\section{The test-particle route and the bridge functional}

\subsection*{Problem}

A classical fluid of hard spheres is at temperature $T=300$ K and packing fraction $\eta=\pi\rho_b\sigma^3/6=0.45$, where $\rho_b$ is the bulk number density. The model spheres have an assumed diameter $\sigma=2R=0.4$ nm. The pair potential $u(r)$ is infinite for $r<\sigma$ and zero otherwise, and the bulk state is taken to be uniform and isotropic. Write $\beta=1/k_BT$, $g(r)$ for the radial distribution function, $h=g-1$, $y=ge^{\beta u}$ for the cavity function, and $*$ for a three-dimensional convolution. The contact value $g(\sigma)$ is the limit from $r>\sigma$.

In an external potential $V$ and at chemical potential $\mu$, the equilibrium profile $\rho(\mathbf r)$ makes the grand potential
\begin{equation}
\Omega_V[\rho]=k_BT\int\rho\,[\ln(\rho\Lambda^3)-1]\,d^3r+F_{\rm ex}[\rho]+\int\rho\,(V-\mu)\,d^3r
\label{eq:omega}
\end{equation}
stationary, $\Lambda$ being the thermal wavelength. The direct correlation functions are
\begin{equation}
c^{(1)}(\mathbf r;[\rho])=-\beta\frac{\delta F_{\rm ex}}{\delta\rho(\mathbf r)},\qquad
c(|\mathbf r-\mathbf r'|)=\left.\frac{\delta c^{(1)}(\mathbf r)}{\delta\rho(\mathbf r')}\right|_{\rho_b}.
\label{eq:cdef}
\end{equation}
Rosenfeld's fundamental measure functional is $\beta F_{\rm ex}=\int\Phi\,d^3r$, with
\begin{equation}
\Phi=-n_0\ln(1-n_3)+\frac{n_1n_2-\mathbf n_{v1}\cdot\mathbf n_{v2}}{1-n_3}
+\frac{n_2^3-3n_2|\mathbf n_{v2}|^2}{24\pi(1-n_3)^2}.
\label{eq:phi}
\end{equation}
The weighted densities are $n_\alpha=\rho*w_\alpha$, where $w_3=\theta(R-r)$, $w_2=\delta(R-r)$, $w_1=w_2/4\pi R$, $w_0=w_2/4\pi R^2$, $\mathbf w_{v2}=w_2\,\mathbf r/r$ and $\mathbf w_{v1}=\mathbf w_{v2}/4\pi R$. In a mixture each species contributes with the weights of its own radius.

Take as given that the function $c$ of this functional is the Percus--Yevick (PY) one. It solves the Ornstein--Zernike (OZ) relation
\begin{equation}
\gamma\equiv h-c=\rho_b\,c*h
\label{eq:oz}
\end{equation}
with the closure $y=1+\gamma$. In terms of $x=r/\sigma$ it vanishes for $x>1$, and for $x<1$
\begin{equation}
c=-\lambda_1+6\eta\lambda_2x-\frac{\eta}{2}\lambda_1x^3,\qquad
\lambda_1=\frac{(1+2\eta)^2}{(1-\eta)^4},\quad
\lambda_2=\frac{(1+\eta/2)^2}{(1-\eta)^4}.
\label{eq:cpy}
\end{equation}
The corresponding distribution function in the shell $1<x<2$ is
\begin{equation}
x\,g_{\rm PY}=\sum_{j=1}^{3}A_je^{t_j(x-1)},\qquad
A_j=\frac{t_j[(1+\eta/2)t_j+1+2\eta]}{S'(t_j)},
\label{eq:gpy}
\end{equation}
where the $t_j$ are the roots of
\begin{equation}
S(t)=(1-\eta)^2t^3+6\eta(1-\eta)t^2+18\eta^2t-12\eta(1+2\eta).
\label{eq:cubic}
\end{equation}

\begin{enumerate}
\item[(a)] Derive the test-particle equation for $g$, its bridge functional, and the sum rules for the excess chemical potential $\mu_{\rm ex}$ and the isothermal compressibility $\chi_T$.
\item[(b)] Find $\mu_{\rm ex}$, the pressure and $\chi_T$ of Rosenfeld's functional, and the PY contact value.
\item[(c)] Evaluate Rosenfeld's bridge functional on the PY structure at $r=0$ and $r=\sigma$. Find the contact value after one iteration of the test-particle equation from $g_{\rm PY}$.
\item[(d)] Find the contact value required by the sum rule for $\mu_{\rm ex}$ when it is imposed for test spheres with radii in an interval around $R$, and compare with PY.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The test-particle equation.}
Let $\Xi$ be the grand partition function for $V=0$ and $\Xi_u$ that for $V=u(r)$, both at the activity $z=e^{\beta\mu}/\Lambda^3=\rho_be^{\beta\mu_{\rm ex}}$. In the term of $\Xi$ with $N+1$ particles, one particle can be chosen to sit at the origin in $N+1$ ways. This turns $1/(N+1)!$ into $1/N!$, leaves one factor $z$, and converts the interactions of that particle into the field $u$ acting on the other $N$. The one- and two-body densities of the bulk fluid are therefore
\begin{equation}
\rho_b=z\,\frac{\Xi_u}{\Xi},\qquad \rho_b^2\,g(r)=z\,\frac{\Xi_u}{\Xi}\,\rho(r),
\end{equation}
where $\rho(r)$ is the profile in the field $u$. Their ratio is Percus's identity, $\rho(r)=\rho_bg(r)$. The first relation also gives $\Xi_u/\Xi=e^{-\beta\mu_{\rm ex}}$, which with $\Omega=-k_BT\ln\Xi$ is the first sum rule,
\begin{equation}
\mu_{\rm ex}=\Omega_u[\rho_bg]-\Omega_0[\rho_b].
\label{eq:sum1}
\end{equation}

Stationarity of \eqref{eq:omega} means $\ln(\rho\Lambda^3)=\beta\mu-\beta V+c^{(1)}$. In the bulk this gives $c^{(1)}_b=-\beta\mu_{\rm ex}$. Setting $V=u$ and subtracting the bulk equation yields the test-particle equation
\begin{equation}
\ln y(r)=c^{(1)}(r;[\rho_bg])+\beta\mu_{\rm ex}.
\label{eq:tp}
\end{equation}
By \eqref{eq:cdef}, the part of the right side that is linear in $h$ is $\rho_b\,c*h$. The remainder defines the bridge functional,
\begin{equation}
b(r;[h])=c^{(1)}(r;[\rho_b(1+h)])-c^{(1)}_b-\rho_b\,(c*h)(r),
\label{eq:bridge}
\end{equation}
so that
\begin{equation}
g=\exp(-\beta u+\rho_b\,c*h+b).
\label{eq:general}
\end{equation}
If this $h$ and the function $c$ of \eqref{eq:cdef} obey the OZ relation, as they do for the functional that follows from the partition function, then
\begin{equation}
g=\exp(-\beta u+h-c+b).
\label{eq:closure}
\end{equation}
Truncating $F_{\rm ex}$ at second order in $\rho-\rho_b$ makes $c^{(1)}$ linear in $h$, and hence $b=0$. With $c$ then fixed by \eqref{eq:oz}, this is the hypernetted-chain (HNC) closure $g=\exp(-\beta u+h-c)$.

For the second sum rule, differentiate $c^{(1)}_b=-\beta\mu_{\rm ex}$ with respect to $\rho_b$ to get $\beta\,\partial\mu_{\rm ex}/\partial\rho_b=-\int c\,d^3r$. With $\chi_T^{-1}=\rho_b\,\partial p/\partial\rho_b$ and the isothermal Gibbs--Duhem relation $dp=\rho_b\,d\mu$, it follows that $(\rho_bk_BT\chi_T)^{-1}=1-\rho_b\int c\,d^3r$. For integrable $h$, integrating \eqref{eq:oz} over space gives $(1+\rho_b\int h\,d^3r)(1-\rho_b\int c\,d^3r)=1$. Thus
\begin{equation}
\rho_bk_BT\chi_T=1+\rho_b\int h\,d^3r.
\label{eq:sum2}
\end{equation}
For an approximate functional, \eqref{eq:sum1} and \eqref{eq:sum2} are consistency conditions: their left sides come from the bulk free energy, and their right sides from the solution of \eqref{eq:tp}.

\paragraph{(b) Bulk properties and the PY contact value.}
The data give $\rho_b=6\eta/\pi\sigma^3=13.4\ \mathrm{nm^{-3}}$, $k_BT=25.9$ meV and $\rho_bk_BT=55.6$ MPa. In the bulk the vector densities vanish, while $n_0=\rho_b$, $n_1=R\rho_b$, $n_2=4\pi R^2\rho_b$ and $n_3=\eta$. The excess free energy per particle, in units of $k_BT$, is
\begin{equation}
f=\frac{\Phi}{\rho_b}=-\ln(1-\eta)+\frac{3\eta}{1-\eta}+\frac{3\eta^2}{2(1-\eta)^2}.
\end{equation}
A dilute solute of radius $qR$ adds to $n_0,\dots,n_3$ its number density times $1$, $qR$, $4\pi(qR)^2$ and $4\pi(qR)^3/3$. Differentiating $\Phi$ with respect to that density gives the solute's excess chemical potential,
\begin{equation}
\begin{split}
\beta\mu_{\rm ex}(q)={}&-\ln(1-\eta)+\frac{3\eta}{1-\eta}\,q
+\left[\frac{3\eta}{1-\eta}+\frac{9\eta^2}{2(1-\eta)^2}\right]q^2\\
&+\frac{\eta(1+\eta+\eta^2)}{(1-\eta)^3}\,q^3.
\end{split}
\label{eq:muq}
\end{equation}
At $q=1$ the solute is a particle of the fluid, and
\begin{equation}
\beta\mu_{\rm ex}=-\ln(1-\eta)+\frac{\eta(14-13\eta+5\eta^2)}{2(1-\eta)^3}=12.989,
\end{equation}
or $\mu_{\rm ex}=336$ meV. The pressure follows from $\beta p/\rho_b=1+\eta\,df/d\eta$, and the compressibility from one more derivative:
\begin{equation}
\frac{\beta p}{\rho_b}=\frac{1+\eta+\eta^2}{(1-\eta)^3},\qquad
\rho_bk_BT\chi_T=\frac{1}{\lambda_1}=0.0253.
\label{eq:eos}
\end{equation}
Hence $p=552$ MPa and $\chi_T=0.456\ \mathrm{GPa^{-1}}$. Equation \eqref{eq:sum2} then requires $\int h\,d^3r=-0.0726\ \mathrm{nm^3}$. The function $h_{\rm PY}$ has this integral, because it obeys the OZ relation with the functional's own $c$.

In the remainder, $\gamma$ denotes the PY function $\rho_b\,c*h_{\rm PY}$. It is continuous, and equals $-1-c$ inside the core, where $h_{\rm PY}=-1$. The closure $y=1+\gamma$ therefore gives $y_{\rm PY}(0)=\lambda_1$ and
\begin{equation}
g_{\rm PY}(\sigma)=-c(\sigma^-)=\frac{1+\eta/2}{(1-\eta)^2}=4.05.
\label{eq:contactpy}
\end{equation}
Thus $\gamma(0)=38.45$ and $\gamma(\sigma)=3.050$. Writing the PY closure in the form \eqref{eq:closure} defines its bridge function, $b_{\rm PY}=\ln(1+\gamma)-\gamma$, with $b_{\rm PY}(0)=-34.78$ and $b_{\rm PY}(\sigma)=-1.651$.

\paragraph{(c) Rosenfeld's bridge functional on the PY structure.}
Inserting $g_{\rm PY}$ on the right of \eqref{eq:tp} defines the first iterate,
\begin{equation}
\ln y_1(r)=c^{(1)}(r;[\rho_bg_{\rm PY}])+\beta\mu_{\rm ex}=\gamma(r)+b(r;[h_{\rm PY}]).
\label{eq:iterate}
\end{equation}
The functional derivative of $\int\Phi\,d^3r$ is
\begin{equation}
c^{(1)}(\mathbf r)=-\sum_\alpha\int\frac{\partial\Phi}{\partial n_\alpha}(\mathbf r')\,w_\alpha(\mathbf r'-\mathbf r)\,d^3r',
\end{equation}
which samples the weighted densities within a distance $R$ of $\mathbf r$.

Consider first $r=0$. A bounded profile that vanishes for $r<2R$ has zero weighted densities for $r\le R$, and every derivative $\partial\Phi/\partial n_\alpha$ vanishes there. Consequently $c^{(1)}(0)=0$ and
\begin{equation}
\ln y(0)=\beta\mu_{\rm ex},
\end{equation}
for the first iterate and for a self-consistent solution alike. This value, $12.99$, compares with $\ln y_{\rm PY}(0)=3.68$. The bridge functional at the origin is $b(0;[h_{\rm PY}])=\beta\mu_{\rm ex}-\gamma(0)=-25.46$.

For the contact value we reduce the convolutions to radial integrals. With $\ell=|\mathbf r-\mathbf r'|$, the volume element is $2\pi r'\,dr'\,\ell\,d\ell/r$, and the cosine of the angle between $\mathbf r$ and $\mathbf r-\mathbf r'$ is $(\ell^2+r^2-r'^2)/2r\ell$. Define the dimensionless densities $\nu_3=n_3$, $\nu_2=\sigma n_2$ and $\nu_v=\sigma\,\mathbf n_{v2}\cdot\mathbf r/r$ at the distance $r=s\sigma$. For $s\ge1/2$, integration over $\ell$ gives
\begin{equation}
\nu_a(s)=\frac{6\eta}{s}\int_{s-1/2}^{s+1/2}x\,g(x)\,K_a(s,x)\,dx,\qquad a=2,3,v,
\label{eq:nu}
\end{equation}
with the kernels
\begin{equation}
K_2=1,\qquad K_3=\tfrac14-(s-x)^2,\qquad K_v=\frac{\tfrac14+s^2-x^2}{s}.
\end{equation}
In these variables $\beta F_{\rm ex}=4\int s^2\varphi\,ds$, where
\begin{equation}
\varphi=\pi\sigma^3\Phi=-\nu_2\ln(1-\nu_3)+\frac{\nu_2^2-\nu_v^2}{2(1-\nu_3)}
+\frac{\nu_2^3-3\nu_2\nu_v^2}{24(1-\nu_3)^2}.
\end{equation}
With $P=\nu_2/(1-\nu_3)$ and $W=\nu_v/(1-\nu_3)$, the derivatives $\varphi_a=\partial\varphi/\partial\nu_a$ are
\begin{equation}
\begin{aligned}
\varphi_2&=-\ln(1-\nu_3)+P+\tfrac18(P^2-W^2),\\
\varphi_3&=P+\tfrac12(P^2-W^2)+\tfrac1{12}(P^3-3PW^2),\\
\varphi_v&=-W\left(1+\tfrac14P\right).
\end{aligned}
\end{equation}
A variation $\delta g$ outside the core changes $\beta F_{\rm ex}$ by $4\int s^2\sum_a\varphi_a\,\delta\nu_a\,ds$. By \eqref{eq:cdef} the same change is $-24\eta\int c^{(1)}\delta g\,x^2dx$. Inserting \eqref{eq:nu} and exchanging the integrations gives, for $x\ge1$,
\begin{equation}
c^{(1)}(x)=-\frac1x\int_{x-1/2}^{x+1/2}s\sum_a\varphi_a(s)\,K_a(s,x)\,ds.
\label{eq:c1}
\end{equation}

At $x=1$ this needs $\nu_a$ for $1/2\le s\le3/2$, and hence $g$ for $x\le2$, the range covered by \eqref{eq:gpy}. Put $d=s-1/2$ and $\tau=s+1/2-x$, so that $K_3=\tau-\tau^2$ and $K_v=K_3/s-1+2\tau$. The required moments are
\begin{equation}
M_k=\int_1^{s+1/2}x\,g_{\rm PY}\,\frac{\tau^k}{k!}\,dx
=\sum_j\frac{A_j}{t_j^{k+1}}\left[e^{t_jd}-\sum_{l=0}^{k}\frac{(t_jd)^l}{l!}\right],
\end{equation}
in terms of which
\begin{equation}
\nu_2=\frac{6\eta}{s}M_0,\qquad
\nu_3=\frac{6\eta}{s}(M_1-2M_2),\qquad
\nu_v=\frac{\nu_3}{s}-\frac{6\eta}{s}(M_0-2M_1).
\end{equation}
At $\eta=0.45$ the roots of \eqref{eq:cubic} are $t_1=1.5419$ and $t_{2,3}=-3.2255\pm 3.4048\,\mathrm i$. The amplitudes are $A_1=0.5627$ and $A_{2,3}=1.7434\pm 0.4728\,\mathrm i$. The weighted densities and the integrand $J(s)=s\sum_a\varphi_aK_a(s,1)$ take the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$s$ & $\nu_2$ & $\nu_3$ & $\nu_v$ & $J$\\
\hline
$1/2$ & $0$ & $0$ & $0$ & $0$\\
$3/4$ & $2.365$ & $0.282$ & $-1.304$ & $3.83$\\
$1$ & $2.518$ & $0.499$ & $-0.415$ & $15.99$\\
$5/4$ & $2.636$ & $0.516$ & $0.210$ & $19.31$\\
$3/2$ & $3.083$ & $0.420$ & $0.526$ & $10.76$\\
\hline
\end{tabular}
\end{center}

Numerical quadrature of \eqref{eq:c1} gives $c^{(1)}=-\int_{1/2}^{3/2}J\,ds=-11.377$ at contact. Equation \eqref{eq:iterate} then yields $\ln y_1(\sigma)=1.612$, so that
\begin{equation}
b(\sigma;[h_{\rm PY}])=-1.438,\qquad g_1(\sigma)=5.01.
\end{equation}
Rosenfeld's bridge functional is less negative at contact than $b_{\rm PY}$, and the iteration raises the contact value by $24\,\%$. With $b$ set to zero, the same step would give $e^{\gamma(\sigma)}=21.1$.

Since $g_1(\sigma)\ne g_{\rm PY}(\sigma)$, the PY structure does not solve the test-particle equation. The OZ relation determines $h$ uniquely from $c$, so a solution of the test-particle equation cannot obey it with the $c$ of \eqref{eq:cpy}. For Rosenfeld's functional the equation to be solved is therefore \eqref{eq:general}, in which $\rho_b\,c*h$ may not be replaced by $h-c$.

\paragraph{(d) The contact value required by consistency.}
A test sphere of radius $qR$ excludes the centres of the fluid particles from $r<D=(1+q)R$, so that $e^{-\beta V}=\theta(r-D)$. Because $\Omega_V$ is stationary in the profile, a change of the potential changes it by
\begin{equation}
\delta\Omega_V=\int\rho\,\delta V\,d^3r=-k_BT\int\rho\,e^{\beta V}\,\delta\!\left(e^{-\beta V}\right)d^3r.
\end{equation}
The product $\rho e^{\beta V}=z\,e^{c^{(1)}}$ is continuous at $r=D$, and $\partial\theta(r-D)/\partial D=-\delta(r-D)$. This gives the contact theorem
\begin{equation}
\frac{d\Omega_V}{dD}=4\pi D^2k_BT\,\rho(D^+).
\label{eq:contact}
\end{equation}
Now impose the sum rule \eqref{eq:sum1} for $q$ in an interval around $1$, in the form $\Omega_V-\Omega_0=\mu_{\rm ex}(q)$. With $dD=R\,dq$ and $4\pi R^3\rho_b=3\eta$, equation \eqref{eq:contact} becomes $\beta\,d\mu_{\rm ex}/dq=3\eta(1+q)^2\rho(D^+)/\rho_b$. Evaluating it at $q=1$ with \eqref{eq:muq} gives
\begin{equation}
g_{\rm sr}(\sigma)=\frac{\beta}{12\eta}\left.\frac{d\mu_{\rm ex}}{dq}\right|_{q=1}
=\frac{1-\eta/2+\eta^2/4}{(1-\eta)^3}=4.96.
\end{equation}
The corresponding work per unit increase of the exclusion radius is $d\Omega_V/dD=3.46$ eV/nm. Subtracting \eqref{eq:contactpy} leaves
\begin{equation}
g_{\rm sr}(\sigma)-g_{\rm PY}(\sigma)=\frac{3\eta^2}{4(1-\eta)^3}=0.913.
\end{equation}

The virial theorem for hard spheres, $p_v=\rho_bk_BT\,[1+4\eta g(\sigma)]$, converts each contact value into a pressure.

\begin{center}
\begin{tabular}{lccc}
\hline
Route & $g(\sigma)$ & $\rho_bg(\sigma)$ ($\mathrm{nm^{-3}}$) & $p_v$ (MPa)\\
\hline
OZ relation (PY) & $4.05$ & $54.4$ & $461$\\
Test particle, first iterate & $5.01$ & $67.3$ & $557$\\
Sum rule for $\mu_{\rm ex}$ imposed & $4.96$ & $66.6$ & $552$\\
\hline
\end{tabular}
\end{center}

The second row rests on one iteration from the PY structure, and the third on the premise that the sum rule holds around $q=1$. Since $1+4\eta g_{\rm sr}(\sigma)=(1+\eta+\eta^2)/(1-\eta)^3$, the third row reproduces the functional's own pressure \eqref{eq:eos}. The first test-particle iterate is $1.01$ times this thermodynamically consistent contact value, and the PY result is $0.816$ times it.

The contact value $g(\sigma)$ is plotted against the packing fraction for the PY solution and for the imposed sum rule, with the first test-particle iterate marked at $\eta=0.45$. The two curves agree through first order in $\eta$, but PY falls increasingly short as the fluid becomes denser, by $3\eta^2/[4(1-\eta)^3]$. At the marked state, one iteration from the PY structure crosses this gap and lands just above the sum-rule curve.

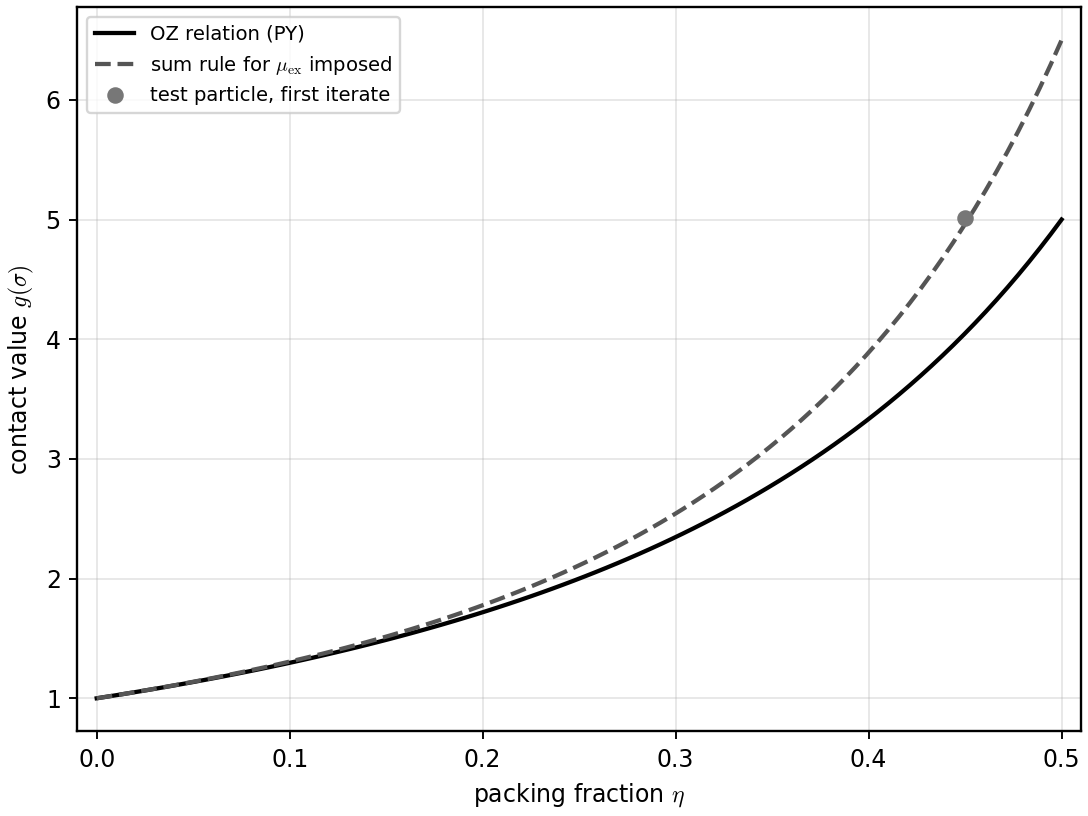

